Skewed humidity and the lifetime penalty of a fluctuating climate

1. The rate and its average

A solder-bumped package sits in an outdoor telecom box in a wet tropical climate. Ion migration between neighbouring terminals is taken to follow the Peck rate

r = A hⁿ exp(−Ea/(kT)).

Here h is the relative humidity as a fraction of saturation, T the absolute temperature, k the Boltzmann constant, Ea > 0 the activation energy and n > 0 the humidity exponent. The rate r is the fraction of life used up per unit time.

Three premises turn this rate into a lifetime. The package surface has the humidity and temperature of the surrounding air at each moment. Damage adds linearly, so failure comes when the time integral of r reaches 1. The life spans so many climate fluctuations that the time average of r equals its average ⟨r⟩ over the climate distribution. The lifetime is then 1/⟨r⟩.

Write x = ln h, u = 1/T and B = Ea/k. The logarithm of the rate is linear in x and u:

ln r = ln A + n x − B u.

Let x̄ and ū be the mean values, and let r₀ be the rate at x = x̄ and u = ū. This reference point has the geometric mean humidity exp(x̄) and the harmonic mean temperature 1/ū. Dividing by r₀ gives

r/r₀ = exp(Y), with Y = n(x − x̄) − B(u − ū).

The mean of Y is zero. The penalty factor is J = ⟨r⟩/r₀ = ⟨exp(Y)⟩, and the lifetime is 1/(r₀J).

Pause and predict: suppose that warm hours are dry hours. Does this correlation raise or lower the variance of Y?

In a warm, dry hour both x and u lie below their means, so their covariance c is positive. With sₕ² the variance of x and sᵤ² the variance of u, squaring Y and averaging gives

V = ⟨Y²⟩ = n²sₕ² + B²sᵤ² − 2nBc.

The last term is negative, so the correlation lowers the variance. Dry air slows the reaction in the same hours in which heat speeds it up.

2. Where the Gaussian assumption enters

So far the shape of the climate distribution has played no part. Now assume that x and u are jointly Gaussian. A linear combination of jointly Gaussian variables is Gaussian, so Y is Gaussian with mean zero and variance V.

Pause and predict: the average of exp(Y) needs the integral of exp(y − ½y²/V). What does completing the square leave in front?

The exponent becomes

y − ½y²/V = −½(y − V)²/V + V/2.

The first part is a Gaussian shifted to y = V, and with its normalisation it integrates to 1. The constant V/2 remains:

J = exp(V/2) = exp{[n²sₕ² + B²sᵤ² − 2nBc]/2}.

The assumption enters at this one step. It replaces the full distribution of Y by its variance.

Pause and predict: can ln h be Gaussian if the humidity never exceeds saturation?

It cannot. Take h ≤ 1 as a premise, so that x ≤ 0. A Gaussian with nonzero variance gives some probability to each interval of the real line, including x > 0. The fraction of time it places above saturation is

P = ½ erfc(−x̄/(sₕ√2)).

For the box, assume a mean of −ln h equal to 0.15 and a standard deviation sₕ = 0.1. The geometric mean humidity is then 86.1 % of saturation, and the Gaussian places 6.68 % of the time above saturation. A distribution that respects the ceiling must have another shape.

3. The first correction for any shape

Drop the Gaussian assumption, but keep the means, the variances and the covariance. To order the corrections, multiply the fluctuation Y by a number λ and define

K(λ) = ln⟨exp(λY)⟩.

The wanted quantity is ln J = K(1). Assume that ⟨exp(λY)⟩ is finite on an open interval that contains both λ = 0 and λ = 1. Then K can be differentiated as often as needed on that interval.

Pause and predict: the mean of Y is zero and its variance is fixed. Which moment is the first that can change the answer?

Expand the average, with S = ⟨Y³⟩:

⟨exp(λY)⟩ = 1 + λ²V/2 + λ³S/6 + terms of order λ⁴.

Now take the logarithm with ln(1 + q) = q − q²/2 + … . The smallest term in q is of order λ², so q² starts at order λ⁴. The cubic term therefore passes through unchanged:

K(λ) = λ²V/2 + λ³S/6 + terms of order λ⁴.

Taylor's theorem at λ = 1 gives

ln J = V/2 + S/6 + K⁗(ξ)/24, for some ξ between 0 and 1.

The first correction to the exponent is S/6. It is zero for a Gaussian, whose third central moment vanishes. A long tail of Y toward slow rates makes a negative contribution to S, and a long tail toward fast rates makes a positive one.

To express S through the climate, write δx = x − x̄ and δu = u − ū. Cubing Y = nδx − Bδu gives

S = n³⟨δx³⟩ − 3n²B⟨δx²δu⟩ + 3nB²⟨δxδu²⟩ − B³⟨δu³⟩.

The skewness of humidity alone gives the first term. The two mixed terms bring in joint moments of x and u beyond the covariance in V.

4. A climate with a humidity ceiling

A definite size needs a definite distribution. Let D = −ln h be the humidity deficit. It is zero at saturation and positive below it. As a model, give D a gamma distribution with shape a and scale θ, whose density is

D^(a−1) exp(−D/θ)/(Γ(a)θ^a), for D > 0.

Its exponential average follows by combining the two exponentials in the integral:

⟨exp(−sD)⟩ = (1 + sθ)^(−a), for 1 + sθ > 0.

The logarithm expands as

−a ln(1 + sθ) = −aθs + aθ²s²/2 − aθ³s³/3 + … .

The coefficient of s is minus the mean, that of s² is half the variance, and that of s³ is minus one sixth of the third central moment. Hence

mean D̄ = aθ, variance sₕ² = aθ², third central moment g = 2aθ³.

Solving the first two for the parameters gives θ = sₕ²/D̄ and a = D̄²/sₕ², so that g = 2sₕ⁴/D̄.

Next, tie the temperature to the deficit. With d = D − D̄, let

δx = −d and δu = −b d + ε.

Here ε is Gaussian with mean zero and independent of D, and the factor exp(−Bu) is applied for every real u. The covariance is c = ⟨δxδu⟩ = b sₕ², so b = c/sₕ². With the correlation coefficient ρ = c/(sₕsᵤ), the variance of ε is sᵤ²(1 − ρ²).

Pause and predict: a larger deficit lowers the rate through humidity and raises it through temperature. What single exponent describes the net effect?

Insert the two relations into Y:

Y = −n d + B b d − Bε = −m d − Bε, with m = n − Bb.

The net exponent is m. The correlation subtracts Bb from the humidity exponent n.

The third moment now takes one line. The terms with one or three factors of ε average to zero, and the term with ε² multiplies ⟨d⟩ = 0. What remains is S = −m³g, and the first correction is

S/6 = −m³sₕ⁴/(3D̄).

Its sign is opposite to that of m. For m > 0 the long dry tail of the climate is a tail of slow rates, and the Gaussian formula overstates the exponent at this order. For m < 0 heat outweighs dryness, the same tail becomes one of fast rates, and the correction is positive.

5. The size in the telecom box

The remaining inputs are also assumed: n = 3, Ea = 0.7 eV, 1/ū = 300 K, a temperature standard deviation of 2 K, and ρ = 0.8. From u = 1/T, a small change in temperature gives |δu| = |δT|/T², so the model sets sᵤ = (2 K)/(300 K)² = 2.22 × 10⁻⁵ K⁻¹. All the results below belong to this model climate.

The two single contributions to the spread of Y are

n sₕ = 0.300 from humidity,
B sᵤ = 0.181 from temperature.

The variance is V = 0.0359, and the Gaussian exponent is V/2 = 0.0180. The Gaussian penalty factor is J = 1.0181.

Pause and predict: with these numbers, is the correction positive or negative?

The subtraction is Bb = Bρsᵤ/sₕ = 1.44, so m = 1.56. This is positive, and the correction must be negative:

S/6 = −8.37 × 10⁻⁴.

In magnitude this is 4.66 % of the Gaussian exponent. The corrected penalty factor is J = 1.0173.

To see this as time, assume a reference lifetime 1/r₀ of 3650 days. The Gaussian formula takes away 65.0 days. The skewness correction gives back 3.00 days.

6. What the next orders add

The gamma model can be averaged in closed form, which gives a check on the cut after the cubic term. The average over D uses s = m, and the average over ε uses the Gaussian result derived above. With z = mθ,

ln J = a[z − ln(1 + z)] + B²sᵤ²(1 − ρ²)/2.

Pause and predict: for 0 < z < 1, does the first omitted term raise or lower the result?

The bracket expands as

z − ln(1 + z) = z²/2 − z³/3 + z⁴/4 − … .

The quadratic term, together with the part from ε, gives V/2. The cubic term gives S/6, because az³/3 = m³sₕ⁴/(3D̄). The signs alternate and the terms shrink for 0 < z < 1, so the sum of all omitted terms is positive and smaller than az⁴/4.

Here z = 0.104. The closed form gives ln J = 0.01719, while V/2 + S/6 = 0.01713. The difference is 6.01 × 10⁻⁵, below the bound of 6.51 × 10⁻⁵. The full effect of the non-Gaussian shape in this model is thus −7.77 × 10⁻⁴, and the first correction has the same sign and overstates its size by 7.7 %.

7. How the correlation controls the correction

Keep both variances and the mean deficit fixed, and change ρ alone.

Pause and predict: if humidity and temperature were uncorrelated, would the skewness correction be smaller or larger in magnitude?

Without correlation, m equals n. The three cases are:

ρ = 0: V/2 = 0.0613, S/6 = −0.00600, magnitude ratio 9.79 %.
ρ = 0.4: V/2 = 0.0396, S/6 = −0.00263, magnitude ratio 6.63 %.
ρ = 0.8: V/2 = 0.0180, S/6 = −8.37 × 10⁻⁴, magnitude ratio 4.66 %.

The correction is larger without correlation. Going from ρ = 0 to ρ = 0.8 multiplies it by (m/n)³ = 0.139. The cube makes the correction fall faster than the Gaussian exponent over these three cases, so the ratio falls too.

Could a stronger correlation reverse the sign? A correlation coefficient cannot exceed 1, and at ρ = 1 the net exponent is still m = 1.19. With these small temperature swings, every allowed ρ leaves m positive and the correction negative.

8. Two problems to close the loop

Problem 1. Keep ρ = 0.8 and all other inputs, but let the temperature swing grow. At what temperature standard deviation does the skewness correction vanish?

Solution. The condition is m = 0, or Bρsᵤ = n sₕ. With sᵤ = s_T/T₀² and T₀ = 1/ū,

s_T = n sₕT₀²/(ρB) = 4.15 K.

At this swing the humidity and temperature effects of the deficit cancel in Y. What remains is −Bε, which is Gaussian, so the Gaussian formula holds in this model without correction.

The first correction S/6 is set against the full non-Gaussian shift ln J − V/2 as the temperature swing s_T varies, with n = 3, Ea = 0.7 eV, 1/ū = 300 K, D̄ = 0.15, sₕ = 0.1 and ρ = 0.8 held fixed. Both curves pass from negative to positive at s_T = 4.15 K. Below this swing the first correction overstates the size of the shift, and above it the first correction understates it.

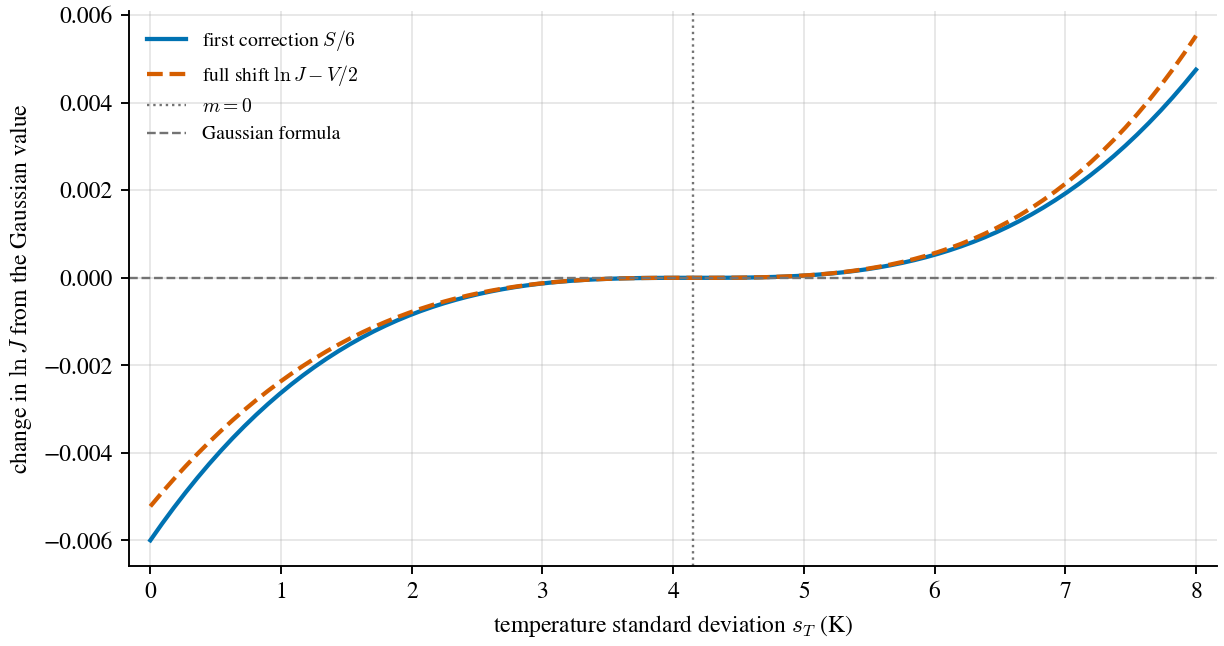

Problem 2. Return to the original temperature swing. Halve the mean deficit D̄ at fixed sₕ, so that the box is wetter on average. Predict the new first correction.

Solution. V does not contain D̄, so the Gaussian exponent stays at 0.0180. The correction is proportional to 1/D̄ and doubles to −0.00167. A climate closer to the ceiling with the same spread is more skewed, and the Gaussian formula cannot register the change.